\section*{Time-ordered versus retarded cumulant at a Fermi surface}

\subsection*{1. Premises and conventions}

Zero temperature; $\hbar=1$ in the derivation; energies are measured from the chemical potential, $\mu=0$. A band electron has energy $\varepsilon_k$, with $\varepsilon_{k_F}=0$. It couples with a constant matrix element $g$ to an Einstein mode of frequency $\omega_0$. The density of states per spin, $N$, is constant for energies between $-D$ and $D$, and $D\to\infty$ is taken last. The coupling constant is $\lambda=2Ng^2/\omega_0$.

The Migdal self-energy, which has no vertex corrections, is evaluated with bare electrons:
\begin{equation}
\Sigma^R(\omega)=\frac{\lambda\omega_0}{2}\left[\int_0^{D}\frac{d\varepsilon}{\omega-\varepsilon-\omega_0+i0^+}+\int_{-D}^{0}\frac{d\varepsilon}{\omega-\varepsilon+\omega_0+i0^+}\right].
\end{equation}
The first term scatters into an empty state and the second involves an occupied one. Define $\beta(\omega)=-\mathrm{Im}\,\Sigma^R(\omega)/\pi$. Each denominator contributes a delta function, so for $D\to\infty$
\begin{equation}
\beta(\omega)=\frac{\lambda\omega_0}{2}\,\theta(|\omega|-\omega_0),\qquad
\Sigma^R(\omega)=\int d\omega'\,\frac{\beta(\omega')}{\omega-\omega'+i0^+}.
\end{equation}
Integrals over $\beta$ are taken with symmetric cutoffs. The self-energy does not depend on $k$.

\subsection*{2. Migdal value from the Dyson equation}

Pairing $\omega'$ with $-\omega'$ gives, for $|\omega|<\omega_0$,
\begin{equation}
\mathrm{Re}\,\Sigma^R(\omega)=-\frac{\lambda\omega_0}{2}\int_{\omega_0}^{\infty}\frac{2\omega\,d\omega'}{\omega'^2-\omega^2}
=-\frac{\lambda\omega_0}{2}\ln\frac{\omega_0+\omega}{\omega_0-\omega}.
\end{equation}
Hence $\mathrm{Re}\,\Sigma^R(0)=0$ and the slope at $\omega=0$ is $-\lambda$. At $k_F$ the Dyson equation $G^R=1/(\omega-\Sigma^R)$ has a pole at $\omega=0$ with weight
\begin{equation}
Z_M=\frac{1}{1-\partial_\omega\mathrm{Re}\,\Sigma^R(0)}=\frac{1}{1+\lambda}.
\end{equation}
For $|\omega|>\omega_0$ the spectral function $A=-\mathrm{Im}\,G^R/\pi$ is
\begin{equation}
A_M(\omega)=\frac{\beta(\omega)}{[\omega-\mathrm{Re}\,\Sigma^R(\omega)]^2+\pi^2\beta(\omega)^2}.
\end{equation}
It is even in $\omega$, because $\mathrm{Re}\,\Sigma^R$ is odd and $\beta$ is even. Since $\Sigma^R/\omega\to0$ at large $|\omega|$, $G^R\to1/\omega$ and the total weight is 1. The satellites therefore carry $1-Z_M=\lambda/(1+\lambda)$, half on each side.

\subsection*{3. Retarded cumulant}

The ansatz at $k_F$ is
\begin{equation}
G^R(t)=G_0^R(t)\,e^{C_R(t)},\qquad G_0^R(t)=-i\theta(t).
\end{equation}
The premise that fixes $C_R$ is agreement with the Dyson series at first order in $\Sigma^R$:
\begin{equation}
G_0^R(t)\,C_R(t)=\int dt_1\,dt_2\;G_0^R(t-t_1)\,\Sigma^R(t_1-t_2)\,G_0^R(t_2).
\end{equation}
In time, $\Sigma^R(t)=-i\theta(t)\int d\omega\,\beta(\omega)e^{-i\omega t}$. The step functions impose $0<t_2<t_1<t$, and the prefactors multiply to $(-i)^3=i$. Dividing by $-i$ gives
\begin{equation}
C_R(t)=-\int d\omega\,\beta(\omega)\int_0^t dt_1\int_0^{t_1}dt_2\,e^{-i\omega(t_1-t_2)}.
\end{equation}
The two time integrals are elementary:
\begin{equation}
C_R(t)=\int d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}-1+i\omega t\right).
\end{equation}
The linear term vanishes because $\beta(\omega)/\omega$ is odd. With $g(\omega)=\beta(\omega)/\omega^2$,
\begin{equation}
C_R(t)=\int d\omega\,g(\omega)\left(e^{-i\omega t}-1\right),\qquad
\int d\omega\,g(\omega)=2\cdot\frac{\lambda\omega_0}{2}\int_{\omega_0}^{\infty}\frac{d\omega}{\omega^2}=\lambda.
\end{equation}
Integration by parts gives the closed form, with $\tau=\omega_0t>0$ and $\mathrm{Si}$ the sine integral,
\begin{equation}
C_R(t)=\lambda\left[\cos\tau-\tau\left(\frac{\pi}{2}-\mathrm{Si}(\tau)\right)-1\right].
\end{equation}
The function $g$ is integrable, so the Riemann--Lebesgue lemma gives $C_R\to-\lambda$ at long times. The persistent part of $G^R$ is the quasiparticle, with weight
\begin{equation}
Z_R=e^{-\lambda}.
\end{equation}

For the spectrum, extend $C_R$ to negative times by $C_R(-t)=C_R(t)^*$. Then
\begin{equation}
A_R(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\omega t+C_R(t)}
=e^{-\lambda}\left[\delta(\omega)+g(\omega)+\frac{1}{2}(g*g)(\omega)+\dots\right],
\end{equation}
where $*$ denotes convolution. The term of order $n$ has weight $e^{-\lambda}\lambda^n/n!$, and the weights sum to 1. Since $g$ is even, the satellites are two-sided, with steps at $\omega=\pm\omega_0$ of height $e^{-\lambda}\lambda/(2\omega_0)$. The convolutions are continuous and do not alter these steps.

The second-order term also puts weight at $\omega=0$, by combining a positive with a negative frequency:
\begin{equation}
\frac{e^{-\lambda}}{2}(g*g)(0)=e^{-\lambda}\int_{\omega_0}^{\infty}d\omega\left(\frac{\lambda\omega_0}{2\omega^2}\right)^2
=e^{-\lambda}\frac{\lambda^2}{12\,\omega_0}.
\end{equation}
The Migdal spectrum has no continuum there, since $\beta=0$ for $|\omega|<\omega_0$.

\subsection*{4. Time-ordered cumulant}

Approach $k_F$ from the occupied side. For $t<0$,
\begin{equation}
G(t)=i\langle c^\dagger(0)c(t)\rangle=G_0^h(t)\,e^{C_h(t)},\qquad G_0^h(t)=i\theta(-t).
\end{equation}
The time-ordered cumulant is taken here in its branch-decoupled form, defined by two premises.

\textbf{(a)} Hole propagation keeps the single vertex ordering $t<t_1<t_2<0$. The self-energy then enters through its hole part,
\begin{equation}
\Sigma^h(t)=i\theta(-t)\int_{-\infty}^{0}d\omega\,\beta(\omega)e^{-i\omega t}.
\end{equation}
The opposite ordering $t_1>t_2$, which carries the frequencies $\omega>0$, is dropped.

\textbf{(b)} The quasiparticle energy is the full on-shell value $\varepsilon_k+\mathrm{Re}\,\Sigma^R(\varepsilon_k)$, which is zero at $k_F$.

The prefactors now multiply to $i^3=-i$. Division by $i$ and the same time integrals give
\begin{equation}
C_h(t)=\int_{-\infty}^{0}d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}-1+i\omega t\right)\qquad\text{from (a)}.
\end{equation}
With the cutoff in place, the linear term equals $-it(\lambda\omega_0/2)\ln(D/\omega_0)$. It is a pure phase, which shifts the whole branch rigidly and changes no weight. Premise (b) replaces this shift by zero:
\begin{equation}
C_h(t)=\int_{-\infty}^{0}d\omega\,g(\omega)\left(e^{-i\omega t}-1\right).
\end{equation}
The negative frequencies hold half of the integral of $g$. Hence $C_h\to-\lambda/2$ for $t\to-\infty$, and
\begin{equation}
Z_T=e^{-\lambda/2}.
\end{equation}
With $g_-(\omega)=g(\omega)\theta(-\omega)$, the spectrum is
\begin{equation}
A_h(\omega)=e^{-\lambda/2}\left[\delta(\omega)+g_-(\omega)+\frac{1}{2}(g_-*g_-)(\omega)+\dots\right].
\end{equation}
The term of order $n$ lies at $\omega\le-n\omega_0$, so one satellite branch remains. On the empty side of $k_F$ the same steps with $\omega\to-\omega$ give the mirror image and the same $Z_T$.

\subsection*{5. Occupation near $k_F$}

\textbf{Time-ordered.} The occupation follows from equal times: $n_k=-iG(0^-)=e^{C_h(0)}$. Away from $k_F$ the hole cumulant is built with $\beta(\varepsilon_k+\omega)$ restricted to $\varepsilon_k+\omega<0$. Each contribution still vanishes at $t=0$, so
\begin{equation}
n_k=1\ (k<k_F),\qquad n_k=0\ (k>k_F).
\end{equation}
The second value follows because the electron branch propagates for $t>0$ alone. The distribution is unsmeared: its jump is 1, although the quasiparticle weight is $e^{-\lambda/2}$.

\textbf{Retarded.} At zero temperature $n_k=\int_{-\infty}^{0}d\omega\,A_k(\omega)$. Away from $k_F$, $\beta(\omega)$ in the cumulant becomes $\beta(\varepsilon_k+\omega)$. For $|\varepsilon_k|<\omega_0$ the pole weight is $e^{-a_k}$, with
\begin{equation}
a_k=\frac{\lambda\omega_0}{2}\left(\frac{1}{\omega_0-\varepsilon_k}+\frac{1}{\omega_0+\varepsilon_k}\right)
=\frac{\lambda\omega_0^2}{\omega_0^2-\varepsilon_k^2}\ \to\ \lambda .
\end{equation}
The linear term places the pole at
\begin{equation}
E_k=\varepsilon_k+\mathrm{Re}\,\Sigma^R(\varepsilon_k)=(1-\lambda)\varepsilon_k+O(\varepsilon_k^3).
\end{equation}
For $\lambda<1$ the pole thus crosses $\mu$ together with $\varepsilon_k$. The satellites change continuously and become even at $k_F$, where half of their weight lies below $\mu$. Therefore
\begin{equation}
n(k_F^\mp)=\frac{1-Z_R}{2}+\begin{cases}Z_R\\0\end{cases}=\frac{1\pm Z_R}{2}.
\end{equation}
The distribution is smeared and its jump equals $Z_R$.

\textbf{Migdal.} The pole near $k_F$ lies at $\varepsilon_k/(1+\lambda)$ to first order in $\varepsilon_k$, and the spectrum at $k_F$ is even. The same argument gives $n(k_F^\mp)=(1\pm Z_M)/2$.

\subsection*{6. Comparison of the weights}

Expansion in $\lambda$ gives
\begin{align}
Z_M&=1-\lambda+\lambda^2-\dots,\\
Z_R&=1-\lambda+\tfrac12\lambda^2-\dots,\\
Z_T&=1-\tfrac12\lambda+\tfrac18\lambda^2-\dots,
\end{align}
and hence
\begin{equation}
Z_R-Z_M=-\tfrac12\lambda^2+O(\lambda^3),\qquad
Z_T-Z_M=+\tfrac12\lambda+O(\lambda^2).
\end{equation}
The retarded cumulant departs from the Migdal weight at second order. The time-ordered one departs at first order, because it lacks half of the integral of $g$.

For $\lambda>0$, $e^\lambda>1+\lambda$ implies $Z_R<Z_M$. The sign of $Z_T-Z_M$ is opposite to that of $h(\lambda)=e^{\lambda/2}-1-\lambda$. This function is strictly convex, vanishes at $\lambda=0$ with slope $-1/2$, and grows without bound. It has one positive zero, at $\lambda_*=2.51$. Thus
\begin{equation}
Z_R<Z_M<Z_T\qquad(0<\lambda<\lambda_*).
\end{equation}

The retarded and Migdal weights leave $\lambda=0$ with a common slope and then separate, while the time-ordered weight starts half as steeply and falls below the Migdal weight only beyond $\lambda_*=2.51$. The curves are the three quasiparticle weights at $k_F$ as functions of $\lambda$; they do not depend on $\omega_0$.

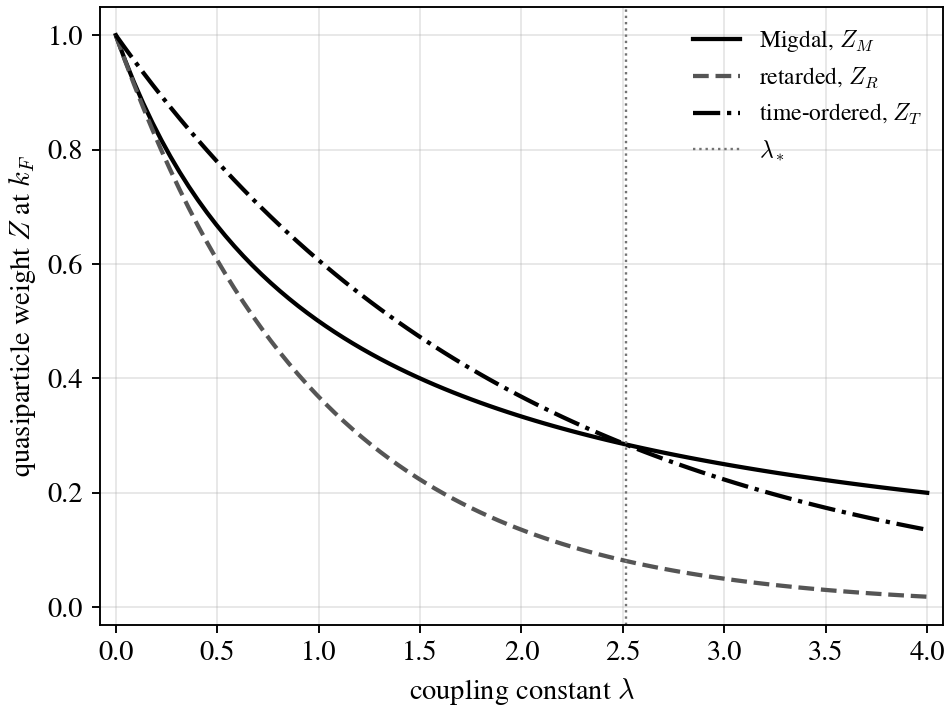

\subsection*{7. Numerical illustration: an Einstein model for Al}

Take an assumed coupling $\lambda=0.4$. The frequency scale comes from the compiled Debye temperature of fcc Al, $\Theta_D=428$ K (listed by Wikipedia, temperature not stated). The model assumes that the Einstein frequency is the mean of a Debye spectrum with cutoff $\omega_D=k_B\Theta_D/\hbar$:
\begin{equation}
\omega_0=\int_0^{\omega_D}d\omega\,\omega\,\frac{3\omega^2}{\omega_D^3}=\frac34\,\omega_D,\qquad
\hbar\omega_0=\frac34\,k_B\Theta_D=27.7\ \text{meV}.
\end{equation}
The first-order retarded satellites start at $\pm27.7$ meV. The hole satellite of the time-ordered form starts at $-27.7$ meV. The weights at $k_F$, approached from the occupied side, are:

\begin{center}
\begin{tabular}{lccc}
 & Migdal & retarded & time-ordered\\ \hline
quasiparticle weight $Z$ & 0.714 & 0.670 & 0.819\\
satellite weight below $\mu$ & 0.143 & 0.165 & 0.181\\
satellite weight above $\mu$ & 0.143 & 0.165 & 0\\
$n(k_F^-)$ & 0.857 & 0.835 & 1\\
$n(k_F^+)$ & 0.143 & 0.165 & 0\\
\end{tabular}
\end{center}

Relative to the Migdal value, the retarded weight is lower by 6.16\% and the time-ordered weight is higher by 14.6\%. These weights depend on the assumed $\lambda$ and not on $\omega_0$, which sets the satellite energies.